QUESTION

How do I get the antiphase wall density on ZnSe(001)-2×1 from the width of a half-order peak?

I am modelling a Se-dimer 2×1 surface on ZnSe(001). The dimer pattern can start on either of two neighbouring rows, so the surface can contain antiphase walls. I assume that each substrate spacing a along the doubled direction holds a wall with probability p, independently of all other spacings. Take a half-order profile at room temperature with a full width at half maximum of 0.12 Å⁻¹ in momentum transfer. The instrument response has been removed, and the scattering factor of the individual rows has been divided out. My notes say that the width is about 4p/a. Where does that come from, is a the cubic lattice constant, and which p follows from my width?

ANSWER

The length a is the spacing of the unreconstructed surface rows, which is the cubic lattice constant divided by √2. With W the full width at half maximum and σ = sin(Wa/4), the wall probability is

p = σ [√(1 + σ²) − σ].

Your width gives p = 0.106. The law W ≈ 4p/a is the small-p limit of this relation. The six problems below derive both.

Conventions: Q is the component of the momentum transfer along the doubled direction, with the factor 2π included, so integer orders lie at Q = 2πk/a with k an integer. A scatterer at x contributes the phase factor exp(iQx). Scattering is single (kinematic), and the walls are straight and parallel to the atomic rows, so the problem is one-dimensional. W is the width of the half-order profile S of Problem 3, from which the displacement factor sin²(Qu) of Problem 1 has been divided out together with the scattering factor of the rows. Angle brackets denote an average over wall arrangements.

PROBLEM 1. What does the half-order beam see?

N surface rows, n = 0 … N−1, sit at xₙ = na + u sₙ. Here u is the size of the dimerization displacement and sₙ = ±1 is its direction. Write sₙ = (−1)ⁿ ηₙ, where ηₙ = ±1 labels the domain. Every row has the same scattering amplitude f. The two labels are equally likely overall, and ⟨ηₙ ηₙ₊ₘ⟩ = C(m) depends on the separation m alone. Find the mean intensity and separate the part that carries the half-order peak.

Solution.

First the geometry. If sₙ = +1 and sₙ₊₁ = −1, the two rows move towards each other and form a dimer of length a − 2u. The opposite pair of signs gives a gap a + 2u. A wall between n and n+1 means ηₙ₊₁ = −ηₙ. The two displacements are then equal, and the rows stay a distance a apart.

The cosine is even, the sine is odd, and sₙ is ±1. Therefore

exp(iQu sₙ) = cos(Qu) + i sₙ sin(Qu)

holds for any u, with no expansion in u. The total amplitude is

F = f cos(Qu) Σₙ exp(iQna) + i f sin(Qu) Σₙ sₙ exp(iQna).

In ⟨|F|²⟩ the cross terms are proportional to ⟨sₙ⟩. They vanish because the two labels are equally likely. What remains is

⟨|F|²⟩ = |f|² cos²(Qu) · sin²(NQa/2)/sin²(Qa/2)
  + |f|² sin²(Qu) · Σₙ Σₙ′ ⟨sₙ sₙ′⟩ exp[iQ(n−n′)a].

The first term belongs to the lattice of spacing a. It contains no C(m), so the walls leave the width of its integer-order peaks unchanged. Divided by N, it tends to zero at every fixed Q away from the integer orders as N → ∞.

The second term contains ⟨sₙ sₙ′⟩ = (−1)ⁿ⁻ⁿ′ C(n−n′). Measure Q from a half-order position:

Q = (2k+1)π/a + q.

Then exp(iQma) = (−1)ᵐ exp(iqma), and the two alternating signs cancel. N(1 − |m|/N) ordered pairs of rows have separation m, so the second term equals N |f|² sin²(Qu) S_N(q) with

S_N(q) = Σ (1 − |m|/N) C(m) cos(qma), m from −(N−1) to N−1.

S_N is the half-order profile per row with the factor |f|² sin²(Qu) divided out. Undisplaced layers of period a below the surface add to f cos(Qu) in the first sum a Q-dependent amplitude that is the same for every n. They leave the second term as it is.

PROBLEM 2. How fast does the order decay?

Each spacing holds a wall with probability p, independently of the others, with 0 < p < 1/2. Find C(m), the mean distance between walls and the correlation length.

Solution.

Assign to each spacing a factor b, equal to −1 if it holds a wall and +1 if it does not. For m > 0, going from row n to row n+m multiplies the label by the m factors in between:

ηₙ ηₙ₊ₘ = b₁ b₂ … bₘ.

One factor has the mean

⟨b⟩ = (1 − p)(+1) + p(−1) = 1 − 2p.

Independence turns the mean of the product into the product of the means. Exchanging the two rows changes nothing, so for either sign of m

C(m) = r^|m|, r = 1 − 2p.

The factor 2 arises because a wall changes the product from +1 to −1, a step of two.

Starting from one wall, the next one lies m spacings further on with probability p(1−p)ᵐ⁻¹. With Σ m xᵐ⁻¹ = 1/(1−x)², summed from m = 1, the mean number of spacings is p/p² = 1/p. The mean distance between walls is thus

L = a/p.

Writing r^|m| = exp(−|m|a/ξ) defines the correlation length

ξ = a / ln(1/r).

For p → 0, ln(1/r) → 2p, so ξ → a/(2p) = L/2. The correlation length and the mean wall distance therefore differ by a factor of two in this limit.

PROBLEM 3. What is the line shape?

Insert C(m) = r^|m| into S_N(q), let N → ∞, and sum the series. Give the peak height, the lowest value and the area.

Solution.

The term |m|/N changes the sum by at most

(2/N) Σ m rᵐ = 2r / [N(1−r)²], summed from m = 1,

which vanishes as N → ∞ at fixed p. With z = exp(iqa) and z* its complex conjugate, two geometric series remain:

S(q) = 1 + rz/(1 − rz) + rz*/(1 − rz*).

The common denominator is (1 − rz)(1 − rz*) = 1 + r² − 2r cos(qa). The two fractions together have the numerator 2r cos(qa) − 2r². Adding the 1 gives

S(q) = (1 − r²) / [1 + r² − 2r cos(qa)].

To bring out p, use 1 − r² = 4p(1−p) and

1 + r² − 2r cos(qa) = (1−r)² + 4r sin²(qa/2) = 4p² + 4(1−2p) sin²(qa/2).

The same profile is then

S(q) = p(1−p) / [p² + (1−2p) sin²(qa/2)].

Its denominator is smallest at q = 0 and largest at q = π/a, so

peak: S(0) = (1−p)/p,
floor: S(π/a) = p/(1−p).

For the area, integrate the cosine series over one period, −π/a < q < π/a. Every term with m ≠ 0 integrates to zero, and

(a/2π) ∫ S(q) dq = 1.

Walls therefore redistribute the intensity described by S without changing its integral. As p → 1/2 the profile tends to the constant 1, and the half-order peak disappears.

PROBLEM 4. How wide is the peak?

Find the full width at half maximum W, the range of p in which it exists, and its small-p form.

Solution.

The numerator of S does not depend on q. Half the peak height is reached where the denominator has doubled from p² to 2p²:

(1−2p) sin²(qa/2) = p².

This gives sin(qa/2) = p/√(1−2p) on the positive side. The profile is even in q, so the full width is twice that q:

W = (4/a) arcsin[ p/√(1−2p) ].

The arcsine requires p² ≤ 1 − 2p, which means p ≤ √2 − 1 = 0.414. The floor found in Problem 3 leads to the same bound. The ratio of floor to peak is [p/(1−p)]², and it equals 1/2 at p = √2 − 1. For larger p the profile stays above half its maximum at every q, and no half-maximum width exists.

For small p, expand p/√(1−2p) = p + p² + … . The arcsine adds its first correction at order p³. Hence

W = (4p/a) [1 + p + O(p²)],

and the leading term is the law in your notes.

The line shape simplifies in the same limit. Set q = 2py/a with y fixed and let p → 0. Then sin²(qa/2) → p²y², and

S(q)/S(0) → 1/(1 + y²).

This is a Lorentzian with half width 2p/a, hence full width 4p/a.

PROBLEM 5. How do I go from a width back to p?

Solve the width formula for p, and find the sign of the error made by the linear estimate Wa/4.

Solution.

Let σ = sin(Wa/4), with 0 < W ≤ 2π/a, so that 0 < σ ≤ 1. Squaring σ = p/√(1−2p) gives

p² + 2σ²p − σ² = 0.

The product of the roots is −σ², so exactly one root is positive:

p = σ [√(1 + σ²) − σ].

This root satisfies 1 − 2p = p²/σ² > 0, so squaring has introduced no false solution. At the largest width, W = 2π/a, σ = 1 and p = √2 − 1, in agreement with Problem 4.

The correlation length follows from the same quantities. Since 1 − 2p = p²/σ²,

r = [√(1 + σ²) − σ]² = exp(−2 arsinh σ),

and therefore ξ = a/(2 arsinh σ).

Now compare with the linear estimate. For positive W, σ < Wa/4. The square bracket in the formula for p is below 1, because √(1 + σ²) < 1 + σ. Both facts act in the same direction:

p < Wa/4.

The linear estimate is therefore too high throughout the range. With w = Wa/4 the expansion reads p = w − w² + O(w³), so the leading relative error of the estimate is w itself.

PROBLEM 6. What does your width say about Se-dimer 2×1 on ZnSe(001)?

Use the cubic lattice constant of ZnSe, a₀ = 5.6676 Å at room temperature (compiled value, Albrecht 1997), and W = 0.12 Å⁻¹. Assume that the surface rows keep the lateral spacing of the bulk. Find p, the mean wall distance, the correlation length and the profile.

Solution.

Step 1, the spacing. In zinc blende, the Se atoms of one (001) layer form a square lattice with the primitive vectors (a₀/2)[110] and (a₀/2)[1−10]. Both have length a₀/√2. Dimerization doubles one of them, so

a = a₀/√2 = 4.01 Å.

The reconstructed period is 2a = 8.02 Å, and the first half-order peak lies at Q = π/a = 0.784 Å⁻¹. Putting a₀ in place of a would make the length too large by a factor √2.

Step 2, the wall probability.

Wa/4 = 0.1202
σ = sin(Wa/4) = 0.1199
p = σ [√(1 + σ²) − σ] = 0.1064
r = 1 − 2p = 0.7872

The linear estimate p ≈ Wa/4 exceeds this p by 13 %.

The gap between the linear estimate and the full relation widens steadily as the peak broadens. Both curves give p as a function of the width W, with the row spacing fixed at a = 4.01 Å, and the vertical line marks your width of 0.12 Å⁻¹.

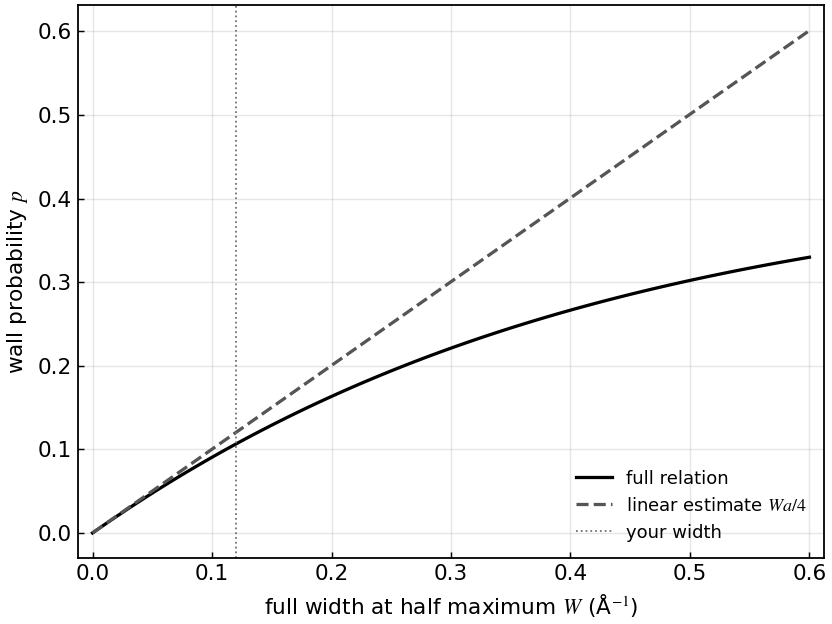

Step 3, the lengths.

Mean number of spacings between walls: 1/p = 9.40
Mean wall distance: L = a/p = 37.7 Å
Wall density along the doubled direction: p/a = 0.266 nm⁻¹
Correlation length: ξ = a/ln(1/r) = 16.7 Å

Step 4, the profile predicted by this p.

q = 0: S = 8.40
q = W/2 = 0.0600 Å⁻¹: S = 4.20
q = W = 0.12 Å⁻¹: S = 1.70

The second value is half the first, which returns the width you started from.

The last value supplies a test that the width alone cannot give. Once W has fixed p, S has no free parameter left, and the ratio of its values at q = W and q = 0 must be 0.202. For N → ∞, a background-free profile with |f|² sin²(Qu) divided out and the same W but another ratio contradicts at least one of the premises: single scattering, straight walls, rows with one common f and displacements ±u, or independent walls with the same p at every spacing.

So, for your width and these premises, a wall occurs on average every 9.40 surface spacings, or every 37.7 Å along the doubled direction.